# Drain noise and channel charge: predict the response

**Question.** A model n-MOSFET with channel length $L$ = 1 µm works in saturation at 300 K. What happens to the thermal noise of its drain current when the drain voltage, the gate overdrive, the channel length or the temperature is changed? Give the sign and the factor, first by reasoning and then by calculation.

## The device and the conventions

The assumed parameters are:

- width $W$ = 10 µm
- electron mobility $\mu$ = 400 cm²/(V s)
- gate insulator thickness 10 nm and relative permittivity 3.9, which fix the capacitance per area $C_{ox}$
- overdrive $V_{GT}=V_{GS}-V_T$ = 0.3 V

The drain-source voltage is $V_{DS}$ = 1 V.

The coordinate $x$ runs from source ($x=0$) to drain ($x=L$), and $V(x)$ is the channel potential (electron quasi-Fermi potential) relative to the source. The inversion charge per area has magnitude $q(V)$, and $|Q_I|=W\int_0^L q\,dx$ is the magnitude of the total charge. The spectral density $S_{id}$ is one-sided: the mean square noise current is its integral over positive frequencies.

The premises are constant mobility along the channel, carriers at lattice temperature $T$, fixed terminal voltages, and frequencies low enough for the current to be the same at every $x$.

## Step 1: one slice of channel

With $g(V)=\mu W q(V)$, the current is

$$I=g(V)\,\frac{dV}{dx},\qquad IL=\int_0^{V_{DS}}g\,dV .$$

A slice $dx$ has resistance $dx/g$ and a thermal noise voltage of spectral density $4kT\,dx/g$.

**Stop and predict.** A small voltage $v$ appears in series with the channel where the potential is $V_0$. How much does the drain current change?

The potential now jumps from $V_0$ to $V_0+v$, and this interval drops out of the integral. To first order in $v$,

$$\delta I=-\frac{g(V_0)}{L}\,v .$$

The slices fluctuate independently, so their squared contributions add:

$$S_{id}=\int_0^L\frac{g^2}{L^2}\,\frac{4kT}{g}\,dx=\frac{4kT}{L^2}\int_0^L g\,dx=\boxed{\frac{4kT\mu|Q_I|}{L^2}} .$$

The bias enters through the total charge.

## Step 2: the charge in strong inversion

Take the strong-inversion law $q=C_{ox}(V_{GT}-V)$, with a threshold uniform along the channel. Define $\eta=1-V_{DS}/V_{GT}$ for $V_{DS}\le V_{GT}$. For larger $V_{DS}$ the model keeps $\eta=0$ and the channel length $L$. Integrating the current equation from the source to $x$ gives

$$q(x)=C_{ox}V_{GT}\sqrt{1-(1-\eta^2)\,x/L}.$$

A second integration over the channel gives

$$|Q_I|=WLC_{ox}V_{GT}\,\gamma,\qquad \gamma=\frac23\,\frac{1+\eta+\eta^2}{1+\eta}.$$

The drain conductance at $V_{DS}=0$ is $g_{d0}=\mu C_{ox}WV_{GT}/L$. Hence

$$S_{id}=4kT\,g_{d0}\,\gamma .$$

**Stop and predict.** What are the two end values of $\gamma$?

At $V_{DS}=0$, $\eta=1$ and $\gamma=1$. In saturation, $\eta=0$ and $\gamma=2/3$. The saturated device therefore obeys

$$S_{id}=\frac{8}{3}\,kT\,\frac{\mu C_{ox}W V_{GT}}{L},\qquad I=\frac{\mu C_{ox}W V_{GT}^2}{2L}.$$

For the starting device, $g_{d0}$ = 0.414 mA/V, $I$ = 0.0622 mA and $S_{id}$ = 4.58 × 10⁻²⁴ A²/Hz. Each change below starts from this state.

## Change A: the drain voltage

**Predict.** The gate voltage stays fixed. What happens to the noise if $V_{DS}$ is raised to 2 V? If it is lowered to 0.15 V? If it is lowered to zero, where the current vanishes?

**Reasoning.** Raising $V_{DS}$ leaves $\eta=0$, so the charge and the noise stay the same. Lowering it below $V_{GT}$ makes $\eta$ positive. The expression for $q(x)$ then grows at every $x>0$: the drain end refills with electrons. The noise must rise while the current falls.

**Calculation.** At 0.15 V, $\eta$ = 0.500 and $\gamma$ = 0.778, so the noise grows by the factor 1.17. At zero drain voltage the factor is $1/(2/3)=3/2$. The device is then a resistor of conductance $g_{d0}$ in equilibrium, with the Nyquist noise $4kTg_{d0}$.

The noise falls while the current rises, until both level off at $V_{DS}=V_{GT}$. The curves show $S_{id}$ and $I$, each divided by its value in saturation, against the drain voltage at a fixed overdrive of 0.3 V.

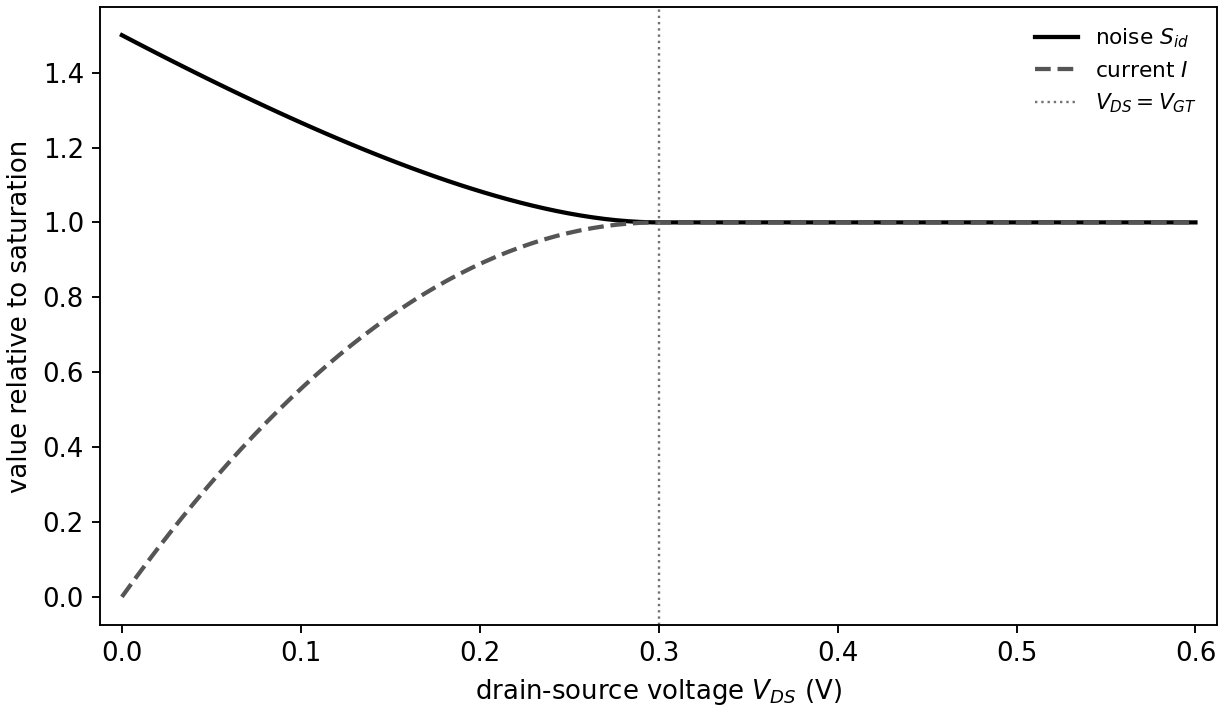

## Change B: twice the overdrive

**Predict.** $V_{GT}$ is doubled to 0.600 V, with $V_{DS}$ still at 1 V. Does the noise follow the current?

**Reasoning.** The device remains saturated because $V_{DS}$ still exceeds $V_{GT}$. The charge is proportional to $V_{GT}$, so the noise rises in the same proportion. The current contains a second factor $V_{GT}$, because the voltage along the channel grows as well.

**Calculation.** $S_{id}$ doubles and $I$ quadruples. The ratio $S_{id}/I$ is halved.

## Change C: twice the length, same overdrive

**Predict.** A longer channel holds more electrons. Does it make more noise?

**Reasoning.** Doubling $L$ doubles $|Q_I|$, which alone would double the noise. The factor $1/L^2$ falls to one quarter. The second effect wins.

**Calculation.** The factor is $2\times\frac14=\frac12$.

## Change D: twice the length, same current

**Predict.** The gate voltage is now readjusted to restore the original drain current. Is the noise still halved?

**Reasoning.** The longer device needs more overdrive to carry the same current. This adds charge and cancels part of the reduction found in C.

**Calculation.** At fixed $I$, the saturation current gives $V_{GT}\propto\sqrt L$. The new overdrive is 0.424 V, still below $V_{DS}$. Then

$$S_{id}\propto\frac{V_{GT}}{L}\propto L^{-1/2},$$

and the factor is $1/\sqrt2$ = 0.707.

## Change E: a hotter device

**Predict.** The temperature is raised to 400 K, and the gate voltage is adjusted to keep $V_{GT}$ unchanged. Must the thermal noise rise?

**Reasoning.** With $\mu$ independent of temperature, the charge is unchanged and $S_{id}\propto T$, so the noise rises. If heating lowers the mobility, the two factors compete. For $\mu\propto T^{-p}$,

$$S_{id}\propto T\,\mu\propto T^{1-p},$$

so the sign of the response changes at $p=1$. "Constant mobility" in the derivation means constant along the channel, so $\mu$ may depend on the common temperature.

**Calculation.** With fixed mobility the factor is 1.33. With an assumed exponent $p$ = 1.5 it is 0.866: the hotter device has less drain current noise.

## Check your predictions

| Change | Factor in $S_{id}$ | New $S_{id}$ (A²/Hz) |
|---|---|---|
| A: $V_{DS}$ raised to 2 V | 1 | 4.58 × 10⁻²⁴ |
| A: $V_{DS}$ lowered to 0.15 V | 1.17 | 5.34 × 10⁻²⁴ |
| A: $V_{DS}$ lowered to zero | 3/2 | 6.87 × 10⁻²⁴ |
| B: $V_{GT}$ doubled | 2 | 9.15 × 10⁻²⁴ |
| C: $L$ doubled, same $V_{GT}$ | 1/2 | 2.29 × 10⁻²⁴ |
| D: $L$ doubled, same $I$ | 0.707 | 3.24 × 10⁻²⁴ |
| E: 400 K, fixed $\mu$ | 1.33 | 6.10 × 10⁻²⁴ |
| E: 400 K, $\mu\propto T^{-p}$ | 0.866 | 3.96 × 10⁻²⁴ |

All eight answers follow from the same three questions: what happens to $T\mu$, what happens to the total charge, and what happens to $L^2$?